**Left edge, where black and dashed curves meet.** Follow one X-ray photon through a model grating of silicon lines with a 32 nm pitch. It scatters once and is counted in a window around diffraction order 6. With every line in place, the waves from all lines arrive in step, and the photon belongs to the sharp Bragg peak.

**Dashed curve at σ = 1.00 nm.** Now each rigid line sits at its own random distance from its site on a fixed lattice, independently of its neighbours. A shift $u$ turns the phase of that line's wave by $qu$, with $q = 2\pi\cdot 6/32 = 1.178$ nm⁻¹. The typical slip is 1.18 rad, about 67°. The average wave is halved, so the Bragg intensity keeps $D = e^{-q^2\sigma^2} \approx 0.25$ of its ideal value. Directly above, the black curve stands at about 0.32. The counted photon is therefore a Bragg photon with odds of only about three in four. Otherwise it belongs to the diffuse light, which spreads between the orders as well as beneath them.

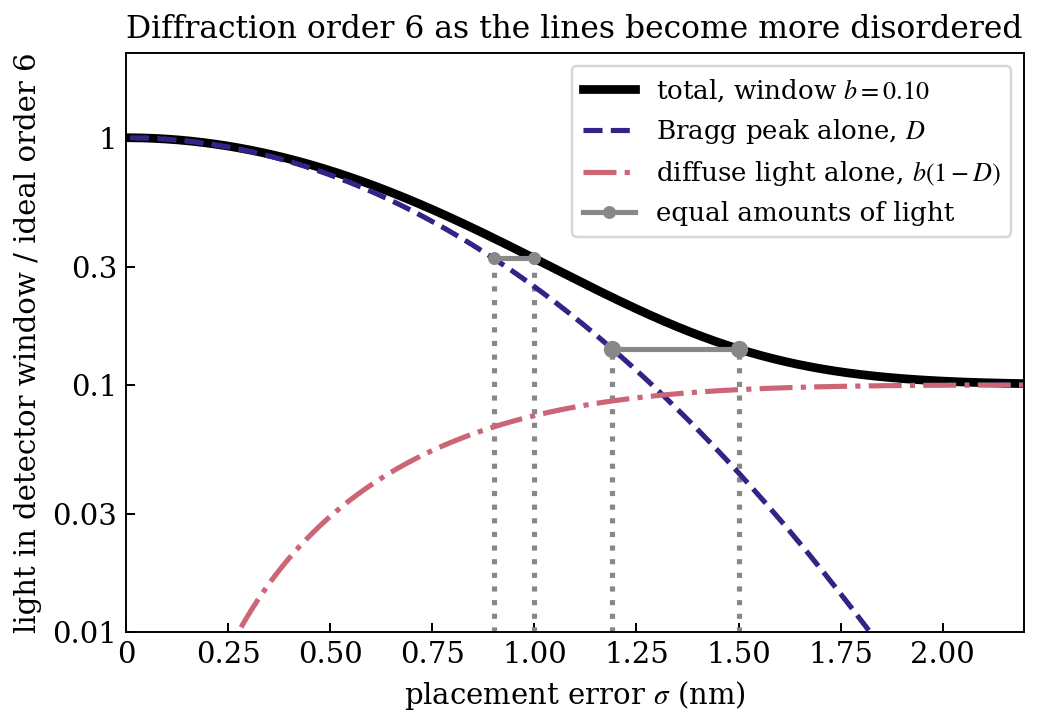

**Crossing of the dashed and salmon curves.** Here the photon's origin is a coin toss. The window covers a fraction $b = 0.10$ of the order spacing, so equality means $D = b(1-D)$, or $D = b/(1+b) = 1/11$. Would a narrower window help? Halving $b$ makes it $1/21$, and the crossing moves right by a factor of $\sqrt{\ln 21/\ln 11} \approx 1.13$. Half the diffuse light buys only 13% more placement error before the odds are even.

**The two grey bars.** The photon has been counted, and now it is interpreted. A fit that takes every count for Bragg light slides horizontally from the black curve to the dashed one and reports the σ under the left dot. Compare the bars: from the upper to the lower, the true error grows by half, while the mistake roughly triples.

**Black plateau at the right.** The photon is now almost certainly diffuse, and it says almost nothing about σ: further disorder hardly changes the count. Carry the plateau's height leftwards to the dashed curve and drop to the axis. The value you find there is a ceiling, the largest placement error this fit can report, however disordered the grating.

**Salmon curve at σ = 1.00 nm.** Its height, 0.075, is the black reading minus the dashed one: 0.325 − 0.250. Subtract the numbers, not the distances on the page, because on this logarithmic axis a vertical gap shows a ratio. The diffuse share can also be measured. Place an equal window just beside the peak, average over many coherently lit patches to smooth out the speckle, and subtract its reading from the first. If the diffuse level is the same in both windows and the first holds the whole peak, what remains follows the dashed curve. No single photon has been sorted, yet the ceiling is gone.